## Optimal friction at a finite time step

**Student:** The optimal frictions for a harmonic mode come from a differential equation, but a simulation moves in finite steps. Where does continuous time enter?

**Lecturer:** Take a mode with coordinate $q$, frequency $\omega$ and friction $\gamma>0$. Measure $y=\omega q$ and the velocity $v$ in units of the root-mean-square thermal velocity. With $W$ a Wiener process,

$$d\begin{pmatrix}y\\v\end{pmatrix}=L\begin{pmatrix}y\\v\end{pmatrix}dt+\begin{pmatrix}0\\\sqrt{2\gamma}\end{pmatrix}dW,\qquad L=\begin{pmatrix}0&\omega\\-\omega&-\gamma\end{pmatrix}.$$

The equilibrium correlation matrix is $C(t)=e^{Lt}$. For zero-mean Gaussian variables, the covariance of two squares is twice the squared covariance. The energies $V=y^2/2$, $K=v^2/2$ and $H=V+K$ therefore have normalized autocorrelations $C_{11}^2$, $C_{22}^2$ and $\frac12\sum_{ij}C_{ij}^2$. Their integrals over $t\ge0$ are the correlation times. The integral of $C_{ij}^2$ equals $X_{ii}$, where $LX+XL^{\mathsf T}=-e_je_j^{\mathsf T}$ and $e_j$ is the $j$th unit vector. Solving gives

$$\tau_V=\frac1{2\gamma}+\frac{\gamma}{2\omega^2},\qquad\tau_K=\frac1{2\gamma},\qquad\tau_H=\frac1\gamma+\frac{\gamma}{4\omega^2}.$$

So $\tau_V$ is least at $\gamma=\omega$ and $\tau_H$ at $\gamma=2\omega$. The spectral gap, the slowest decay rate of $C$, is $\gamma/2-\operatorname{Re}\sqrt{\gamma^2/4-\omega^2}$ and also peaks at $2\omega$. Continuous time entered twice: in the propagator and in the integral.

**Student:** The integral can become a sum, but the propagator depends on the integrator.

**Lecturer:** Then fix both. For a step $h$ and normalized autocorrelation $\rho_n$ after $n$ steps, define $\tau=h\left(\frac12+\sum_{n\ge1}\rho_n\right)$. Put $s=\omega h/2$ and $a=e^{-\gamma h}$, and require $s^2<1/2$. Take the BAOAB splitting, with the whole harmonic force in the kicks:

$$v\to v-sy,\quad y\to y+sv,\quad v\to av+\sqrt{1-a^2}\,\xi,\quad y\to y+sv,\quad v\to v-sy.$$

Here $\xi$ is a fresh standard normal number, and we sample after each complete step. With $b=1+a$, $\mu=1-s^2$ and $w=v/\sqrt\mu$, one step multiplies $(y,w)^{\mathsf T}$ by

$$N=\begin{pmatrix}1-bs^2&bs\sqrt\mu\\-bs\sqrt\mu&a-bs^2\end{pmatrix}$$

and adds $\sqrt{1-a^2}\,\xi u$, where $u=(s,\sqrt\mu)^{\mathsf T}$. Since $NN^{\mathsf T}+(1-a^2)uu^{\mathsf T}$ is the identity, the stationary $y$ and $w$ are independent standard normal variables, with correlation matrix $N^n$.

**Student:** But then $\langle v^2\rangle=\mu$ instead of 1. Doesn't that break the argument?

**Lecturer:** It changes the weights in $H=(y^2+\mu w^2)/2$. The process is still Gaussian, so we need sums of squared entries of $N^n$. The determinant of $N$ is $a$ and its trace is $\sigma=b(1-2s^2)$. By the Cayley–Hamilton theorem, each entry obeys $x_{n+1}=\sigma x_n-ax_{n-1}$. Square this recurrence and sum; then multiply it by $x_n$ and sum. Eliminating $\sum x_nx_{n+1}$ between the two equations leaves

$$\sum_{n\ge0}x_n^2=\frac{b(x_0^2+r^2)+2\sigma x_0r}{(1-a)(b^2-\sigma^2)},\qquad r=x_1-\sigma x_0.$$

Introduce the effective friction $g=(2/h)\tanh(\gamma h/2)$. Each off-diagonal entry gives $h\sum x_n^2=1/(2g)$, and the diagonal entries give

$$\tau_V=\frac1{2g}+\frac{g}{2\omega^2},\qquad\tau_K=\frac1{2g}+\frac{s^2g}{2\mu\omega^2}.$$

With the new weights,

$$\tau_H=\frac{\tau_V+\mu^2\tau_K+\mu/g}{1+\mu^2}=\frac1{1+\mu^2}\left[\frac{(1+\mu)^2}{2g}+\frac{(1+\mu s^2)g}{2\omega^2}\right].$$

The minima lie at $g_V=\omega$ and $g_H=\omega(1+\mu)/\sqrt{1+\mu s^2}$.

**Student:** That looks like a relabelled friction. Surely the gap still peaks where $\tau_H$ is least?

**Lecturer:** It does not. The gap is now $-h^{-1}\ln|\lambda|$, with $\lambda$ the eigenvalue of $N$ of largest modulus. While the eigenvalues are complex, $|\lambda|=\sqrt a$ and the gap is $\gamma/2$. They merge at $\sigma^2=4a$, that is, at $g_G=2\omega\sqrt\mu$. Beyond that point the gap is

$$\frac\gamma2-\frac1h\operatorname{arcosh}\!\left[(1-2s^2)\cosh\frac{\gamma h}2\right],$$

which decreases with $\gamma$, so the peak is a cusp at $g_G$. All three optimal values of $g$ lie below $2/h$. Inverting with $\gamma=(2/h)\operatorname{artanh}(gh/2)=g(1+g^2h^2/12+\dots)$ gives the first corrections, with relative remainders of order $s^4$:

$$\gamma_V\simeq\omega\left(1+\frac{s^2}3\right),\qquad\gamma_H\simeq2\omega\left(1+\frac{s^2}3\right),\qquad\gamma_G\simeq2\omega\left(1+\frac{5s^2}6\right).$$

The last two separate at order $h^2$.

**Student:** Does any of this matter for hydrogen in palladium at 300 K?

**Lecturer:** Model one Cartesian coordinate of the atom by a fixed harmonic well with an assumed $\hbar\omega_0$ of 60 meV. Assume a ring polymer of $P$ = 32 beads and a step of 0.5 fs; the numbers belong to this model. Give each bead the atom's mass and sample at temperature $PT$. The normal modes, each with its own friction, have frequencies

$$\omega_k^2=\omega_0^2+4\omega_P^2\sin^2\frac{\pi k}P,\qquad\omega_P=\frac{Pk_BT}\hbar,\qquad k=0,\dots,P-1.$$

All satisfy $s^2<1/2$. The table gives the increase of each optimal friction over its continuous-time value, in percent, from the first corrections and from the unexpanded formulas.

| $k$ | $\omega_kh$ | $s^2/3$ | $\gamma_V$, unexpanded | $\gamma_H$, unexpanded | $5s^2/6$ | $\gamma_G$, unexpanded |
|---|---|---|---|---|---|---|
| 0 | 0.0456 | 0.0173 | 0.0173 | 0.0173 | 0.0433 | 0.0433 |
| 4 | 0.483 | 1.95 | 2.02 | 2.06 | 4.86 | 5.26 |
| 8 | 0.890 | 6.60 | 7.51 | 8.02 | 16.5 | 22.5 |
| 16 | 1.26 | 13.2 | 17.6 | 19.8 | 33.0 | 78.6 |

For the highest mode, $k=16$, the first correction underestimates all three shifts and captures less than half of the shift in $\gamma_G$.

Compare the gap and $1/\tau_H$ in continuous time with their values at this mode's finite step, $\omega h$ = 1.26, as the friction varies. In continuous time both peak at $\gamma=2\omega$. At the finite step the smooth maximum of $1/\tau_H$ moves only to $\gamma_H/\omega$ = 2.40, while the gap keeps rising as $\gamma/2$ up to its cusp at $\gamma_G/\omega$ = 3.57.

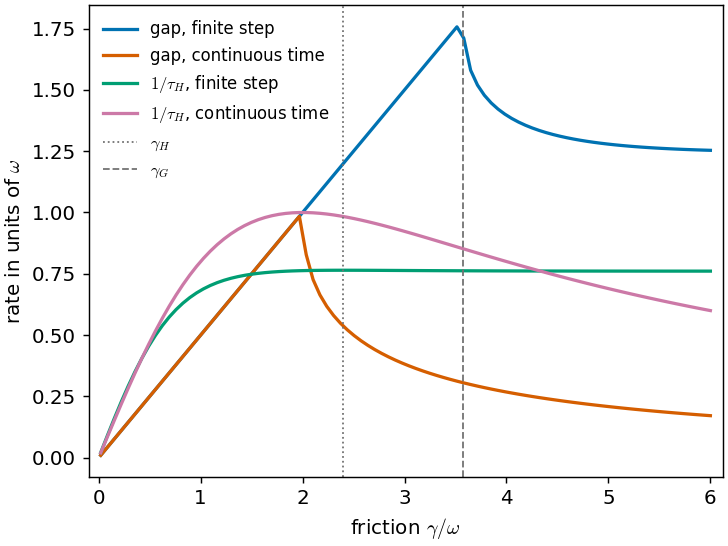

**Student:** And what do I lose by keeping the continuous-time frictions?

**Lecturer:** The minimum of $\tau_V$ is still $1/\omega$. Keeping $\gamma=\omega$ makes $g/\omega=\tanh(s)/s$, so the relative excess is

$$\omega\tau_V-1=\frac{(s-\tanh s)^2}{2s\tanh s}=\frac{s^4}{18}+O(s^6).$$

For the highest mode that is 0.73 percent: at a smooth minimum, the loss is quadratic in the misplacement. The gap instead rises linearly up to its cusp, so moving that mode's friction from $2\omega$ to $\gamma_G$ raises its gap by the full 78.6 percent.